\section*{Statically screened Fröhlich polaron shift}

An electron at the bottom of a polar conduction band lowers its energy by virtual emission of longitudinal optical (LO) phonons. A gas of mobile carriers screens the field that couples the electron to these phonons, and so reduces the lowering. For static screening with inverse length $k_{\mathrm D}$, second-order perturbation theory gives
\begin{equation}
\Delta E=-\alpha\hbar\omega\,\frac{1+\kappa/2}{(1+\kappa)^2},
\qquad
\kappa=k_{\mathrm D}\ell,
\qquad
\ell=\sqrt{\frac{\hbar}{2m\omega}} .
\label{eq:result}
\end{equation}
Here $\alpha$ is the Fröhlich coupling constant without carriers, $\omega$ the LO angular frequency and $m$ the band mass. The derivation fixes the coupling strength, screens it, sums the second-order terms and evaluates the remaining integral.

\subsection*{Premises and conventions}

SI units are used, and $e>0$ is the elementary charge. The crystal has volume $\Omega$ and periodic boundary conditions; $\Omega\to\infty$ is taken at the end. Energies are measured from the band bottom of the electron without phonon coupling.

\begin{enumerate}
\item The band is isotropic and parabolic, with energy $\hbar^2k^2/2m$.
\item There is one LO branch with the same frequency $\omega$ at every wavevector. Carriers leave this frequency unshifted.
\item The crystal is an isotropic continuum with relative permittivity $\varepsilon_\infty$ for a clamped lattice and $\varepsilon_s>\varepsilon_\infty$ for a relaxed lattice.
\item Photoexcitation has produced $n$ electrons and $n$ holes per volume. Both gases are nondegenerate and follow Boltzmann statistics at the carrier temperature $T$. Their response to the phonon field is static and linear.
\item The lattice is in its phonon ground state. The model therefore has two temperatures: $T$ for the carriers and zero for the lattice.
\item The carrier gas acts on the chosen electron through the screening of its phonon coupling alone. Exchange, correlation and Pauli blocking are left out of $\Delta E$.
\item The shift is calculated to second order in the electron-phonon coupling, which is first order in $\alpha$.
\end{enumerate}

\subsection*{Step 1: the unscreened coupling}

Without carriers the Hamiltonian is
\begin{equation}
H=\frac{\mathbf p^2}{2m}+\sum_{\mathbf q}\hbar\omega\,b_{\mathbf q}^\dagger b_{\mathbf q}
+\sum_{\mathbf q\neq0}\left(V_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}b_{\mathbf q}
+V_{\mathbf q}^*e^{-i\mathbf q\cdot\mathbf r}b_{\mathbf q}^\dagger\right),
\label{eq:H}
\end{equation}
with the zero-point energy of the lattice subtracted. The size of $V_{\mathbf q}$ follows from the energy of a charge held fixed at $\mathbf r_0$. For such a charge each mode is a displaced oscillator. With
\begin{equation}
B_{\mathbf q}=b_{\mathbf q}+\frac{V_{\mathbf q}^*e^{-i\mathbf q\cdot\mathbf r_0}}{\hbar\omega}
\end{equation}
completing the square gives
\begin{equation}
\hbar\omega\,b_{\mathbf q}^\dagger b_{\mathbf q}
+V_{\mathbf q}e^{i\mathbf q\cdot\mathbf r_0}b_{\mathbf q}
+V_{\mathbf q}^*e^{-i\mathbf q\cdot\mathbf r_0}b_{\mathbf q}^\dagger
=\hbar\omega\,B_{\mathbf q}^\dagger B_{\mathbf q}-\frac{|V_{\mathbf q}|^2}{\hbar\omega}.
\end{equation}
The operator $B_{\mathbf q}$ obeys the same commutation relation as $b_{\mathbf q}$, since the two differ by a number. The lowest value of $\hbar\omega B_{\mathbf q}^\dagger B_{\mathbf q}$ is therefore zero, and lattice relaxation lowers the energy by $|V_{\mathbf q}|^2/\hbar\omega$ per mode.

Electrostatics gives the same energy in another form. In a medium of permittivity $\varepsilon$, Poisson's equation assigns to a point charge the field energy
\begin{equation}
U(\varepsilon)=\frac{1}{2\Omega}\sum_{\mathbf q\neq0}\frac{e^2}{\varepsilon_0\varepsilon q^2}.
\end{equation}
Relaxation of the lattice changes $\varepsilon$ from $\varepsilon_\infty$ to $\varepsilon_s$. The charge components at $\mathbf q$ and $-\mathbf q$ displace the modes $\pm\mathbf q$, and isotropy makes $|V_{\mathbf q}|^2$ equal for the two. Comparison at each wavevector then yields
\begin{equation}
|V_{\mathbf q}|^2=\frac{e^2\hbar\omega}{2\varepsilon_0\Omega q^2}
\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).
\label{eq:Vsi}
\end{equation}
Define the dimensionless constant
\begin{equation}
\alpha=\frac{e^2}{8\pi\varepsilon_0\,\hbar\omega\,\ell}
\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).
\label{eq:alpha}
\end{equation}
Solving this definition for the difference of inverse permittivities and inserting it in \eqref{eq:Vsi} gives the Fröhlich form
\begin{equation}
|V_{\mathbf q}|^2=(\hbar\omega)^2\,\frac{4\pi\alpha\ell}{\Omega q^2}.
\label{eq:V}
\end{equation}

\subsection*{Step 2: screening of the vertex}

Let $\varphi_{\mathrm{ph}}(\mathbf q)$ be a Fourier component of the electric potential of the lattice polarisation, and $\varphi(\mathbf q)$ the total potential after the carriers have responded. An electron has potential energy $-e\varphi$ and a hole $+e\varphi$. Boltzmann statistics gives the local densities
\begin{equation}
n_e=n\,e^{\,e\varphi/k_{\mathrm B}T},\qquad
n_h=n\,e^{-e\varphi/k_{\mathrm B}T}.
\end{equation}
To first order in $\varphi$ the induced charge density is
\begin{equation}
\delta\rho=e(n_h-n_e)=-\frac{2ne^2}{k_{\mathrm B}T}\,\varphi .
\end{equation}
The factor 2 counts the two species. The phonons are kept as explicit degrees of freedom, so the background in Poisson's equation for the induced potential is $\varepsilon_\infty$; using $\varepsilon_s$ here would count the lattice response twice. Hence
\begin{equation}
\varphi=\varphi_{\mathrm{ph}}+\frac{\delta\rho}{\varepsilon_0\varepsilon_\infty q^2}
=\varphi_{\mathrm{ph}}-\frac{k_{\mathrm D}^2}{q^2}\,\varphi,
\qquad
k_{\mathrm D}^2=\frac{2ne^2}{\varepsilon_0\varepsilon_\infty k_{\mathrm B}T}.
\label{eq:kD}
\end{equation}
Solving for $\varphi$ gives
\begin{equation}
\varphi=s(q)\,\varphi_{\mathrm{ph}},\qquad
s(q)=\frac{q^2}{q^2+k_{\mathrm D}^2}.
\end{equation}
The electron couples to the total potential, so $V_{\mathbf q}$ in \eqref{eq:H} is replaced by $s(q)V_{\mathbf q}$. The phonon term keeps its frequency $\omega$ by premise 2.

\subsection*{Step 3: second-order energy at the band bottom}

The unperturbed state $|\mathbf k=0;\mathrm{vac}\rangle$ has energy zero. The coupling changes the phonon number by one, so its expectation value in this state vanishes and there is no first-order shift.

In second order, $b_{\mathbf q}$ annihilates the vacuum and the creation term acts alone. It leads to the state with electron wavevector $-\mathbf q$ and one phonon $\mathbf q$. This intermediate state has energy $\hbar\omega+\hbar^2q^2/2m$, and the squared matrix element is $s(q)^2|V_{\mathbf q}|^2$. Rayleigh--Schrödinger perturbation theory gives
\begin{equation}
\Delta E=-\sum_{\mathbf q\neq0}
\frac{s(q)^2\,|V_{\mathbf q}|^2}{\hbar\omega+\hbar^2q^2/2m}.
\label{eq:sum}
\end{equation}
Every denominator is at least $\hbar\omega$, so no intermediate state is resonant with the initial one. The screening factor enters squared because the phonon is emitted at one vertex and reabsorbed at another, and both are screened.

For $\Omega\to\infty$ the sum becomes $\Omega/(2\pi)^3$ times an integral, with volume element $4\pi q^2\,dq$. Equation \eqref{eq:V} then gives
\begin{equation}
\Delta E=-\frac{1}{2\pi^2}\int_0^\infty dq\;
\frac{4\pi\alpha\ell\,(\hbar\omega)^2\,s(q)^2}{\hbar\omega+\hbar^2q^2/2m}.
\end{equation}
Set $q=x/\ell$. The definition of $\ell$ implies $\hbar^2q^2/2m=\hbar\omega x^2$, and therefore
\begin{equation}
\Delta E=-\frac{2\alpha\hbar\omega}{\pi}\,I(\kappa),\qquad
I(\kappa)=\int_0^\infty
\frac{x^4\,dx}{(x^2+\kappa^2)^2(1+x^2)}.
\label{eq:I}
\end{equation}

\subsection*{Step 4: the integral}

Take $\kappa>0$ and write the screening factor as $1-\kappa^2/(x^2+\kappa^2)$. Its square splits the integral into three parts:
\begin{equation}
I=\frac{\pi}{2}-2\kappa^2J(\kappa)+\kappa^4K(\kappa),
\label{eq:split}
\end{equation}
where
\begin{equation}
J(\kappa)=\int_0^\infty\frac{dx}{(x^2+\kappa^2)(1+x^2)},
\qquad
K(\kappa)=\int_0^\infty\frac{dx}{(x^2+\kappa^2)^2(1+x^2)}.
\end{equation}
For $\kappa\neq1$, partial fractions give
\begin{equation}
J=\frac{1}{\kappa^2-1}\int_0^\infty
\left(\frac1{1+x^2}-\frac1{x^2+\kappa^2}\right)dx
=\frac{1}{\kappa^2-1}\,\frac{\pi}{2}\left(1-\frac1\kappa\right)
=\frac{\pi}{2\kappa(1+\kappa)}.
\label{eq:J}
\end{equation}
Both ends of this equation are continuous in $\kappa$, so the result also holds at $\kappa=1$.

The second integral follows by differentiation. On any interval $\kappa\geq\kappa_0>0$ of finite length the $\kappa$-derivative of the integrand of $J$ has an integrable bound independent of $\kappa$, which permits differentiation under the integral sign. This gives $dJ/d\kappa=-2\kappa K$, and hence
\begin{equation}
K=-\frac{1}{2\kappa}\frac{dJ}{d\kappa}
=\frac{\pi(1+2\kappa)}{4\kappa^3(1+\kappa)^2}.
\label{eq:K}
\end{equation}
Insert \eqref{eq:J} and \eqref{eq:K} in \eqref{eq:split}:
\begin{align}
I&=\frac{\pi}{2}\left[1-\frac{2\kappa}{1+\kappa}
+\frac{\kappa(1+2\kappa)}{2(1+\kappa)^2}\right]\nonumber\\
&=\frac{\pi}{2}\,
\frac{2(1+\kappa)^2-4\kappa(1+\kappa)+\kappa+2\kappa^2}{2(1+\kappa)^2}
=\frac{\pi}{2}\,\frac{2+\kappa}{2(1+\kappa)^2}.
\label{eq:Ifinal}
\end{align}
In the numerator the quadratic terms cancel and the linear terms leave $\kappa$. Multiplication by $-2\alpha\hbar\omega/\pi$ gives the shift \eqref{eq:result}. At $\kappa=0$ the integral \eqref{eq:I} is directly $\pi/2$, in agreement with the formula.

\subsection*{Step 5: limits and density dependence}

Write $\Delta E=-\alpha\hbar\omega\,g(\kappa)$. The reduction factor can be rearranged as
\begin{equation}
g(\kappa)=\frac{1+\kappa/2}{(1+\kappa)^2}
=\frac12\left[\frac1{1+\kappa}+\frac1{(1+\kappa)^2}\right].
\label{eq:g}
\end{equation}
Both terms in the bracket decrease with $\kappa$. Stronger screening therefore moves the band bottom monotonically upward, from $-\alpha\hbar\omega$ towards zero.

\paragraph{Weak screening.} Expansion about $\kappa=0$ gives
\begin{equation}
\Delta E=-\alpha\hbar\omega\left[1-\tfrac32\kappa+O(\kappa^2)\right].
\end{equation}
By \eqref{eq:kD}, $\kappa$ is proportional to $\sqrt n$ at fixed $T$. The first change of the shift is thus proportional to $\sqrt n$, not to $n$.

\paragraph{Strong screening.} Equation \eqref{eq:g} also implies
\begin{equation}
2\kappa\,g(\kappa)=1-\frac{1}{(1+\kappa)^2},
\qquad\text{so}\qquad
\Delta E\to-\frac{\alpha\hbar\omega}{2\kappa}
\quad(\kappa\to\infty).
\label{eq:strong}
\end{equation}
The magnitude falls as $1/\kappa$, and the relative distance from the asymptote is $1/(1+\kappa)^2$. As long as the Debye expression \eqref{eq:kD} holds, this is a decrease as $n^{-1/2}$ at fixed $T$.

The factor $1/2$ can be checked from the integral itself. Since $x^4/(1+x^2)=x^2-x^2/(1+x^2)$,
\begin{equation}
I=\int_0^\infty\frac{x^2\,dx}{(x^2+\kappa^2)^2}
-\int_0^\infty\frac{x^2\,dx}{(x^2+\kappa^2)^2(1+x^2)} .
\end{equation}
The first integral equals $\pi/4\kappa$. The second is positive and at most $\int_0^\infty dx/(x^2+\kappa^2)^2=\pi/4\kappa^3$, which is smaller by a factor $\kappa^2$. Multiplication of the first by $-2\alpha\hbar\omega/\pi$ reproduces \eqref{eq:strong}.

\paragraph{A check on the power of the screening factor.} If $s$ stood in \eqref{eq:sum} in place of $s^2$, the integral would be $\pi/2-\kappa^2J$ and the reduction factor $1/(1+\kappa)$. For large $\kappa$ this is twice the correct value. Using $s$ in place of $s^2$ therefore shows up as a missing factor $1/2$ in the strong-screening limit.

At large $\kappa$ the curve for $s^2$ merges with the asymptote $1/(2\kappa)$, while the curve for $s$ runs parallel to it at twice the height. The figure shows both reduction factors against $\kappa$, the only parameter on which they depend, with logarithmic axes. Towards small $\kappa$ the two factors approach each other and the asymptote no longer applies.

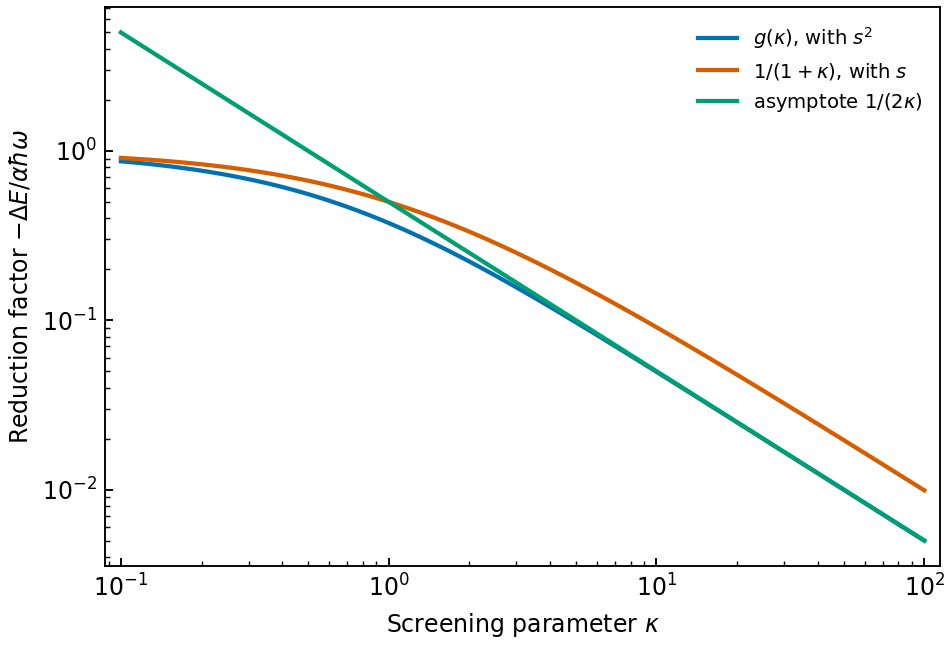

\paragraph{Half of the unscreened shift.} The condition $g(\kappa)=1/2$ reads $2+\kappa=(1+\kappa)^2$, or $\kappa^2+\kappa-1=0$. Its positive root is $\kappa_{1/2}=(\sqrt5-1)/2$. With \eqref{eq:kD} the corresponding pair density is
\begin{equation}
n_{1/2}=\frac{\varepsilon_0\varepsilon_\infty k_{\mathrm B}T}{2e^2\ell^2}\,\kappa_{1/2}^2 .
\label{eq:nhalf}
\end{equation}

\subsection*{Numerical illustration: a photoexcited halide perovskite model}

Consider a model semiconductor that represents methylammonium lead iodide under photoexcitation. Its parameters are assumed: band mass 0.15 electron masses for electrons and holes alike, LO phonon energy $\hbar\omega=$ 15 meV, $\varepsilon_\infty=$ 6 and $\varepsilon_s=$ 25. The pair density is $n=$ 10¹⁷ cm$^{-3}$ and the carrier temperature is $T=$ 300 K. The lattice is in its phonon ground state, as in premise 5. The results below belong to this model.

First check the Boltzmann premise. Integration of the Boltzmann distribution over a spin-degenerate parabolic band gives the occupation of the band bottom,
\begin{equation}
f_0=\frac n2\left(\frac{2\pi\hbar^2}{mk_{\mathrm B}T}\right)^{3/2}.
\end{equation}
Here $f_0=$ 0.0686, which is below one tenth.

The remaining quantities follow in order:

\begin{enumerate}
\item The polaron length is $\ell=$ 4.12 nm, and \eqref{eq:alpha} gives $\alpha=$ 1.48.
\item Equation \eqref{eq:kD} gives a Debye length $1/k_{\mathrm D}=$ 6.55 nm, so that $\kappa=$ 0.629.
\item The reduction factor is $g(\kappa)=$ 0.496.
\item Without carriers the second-order shift is $-\alpha\hbar\omega=$ −22.2 meV. With screening it is $\Delta E=$ −11.0 meV.
\end{enumerate}

Screening thus raises the band bottom of the model by 11.2 meV relative to its position with unscreened phonon coupling. Equation \eqref{eq:nhalf} gives $n_{1/2}=$ 9.67 × 10¹⁶ cm$^{-3}$. The chosen density lies above this value, so less than half of the unscreened shift remains.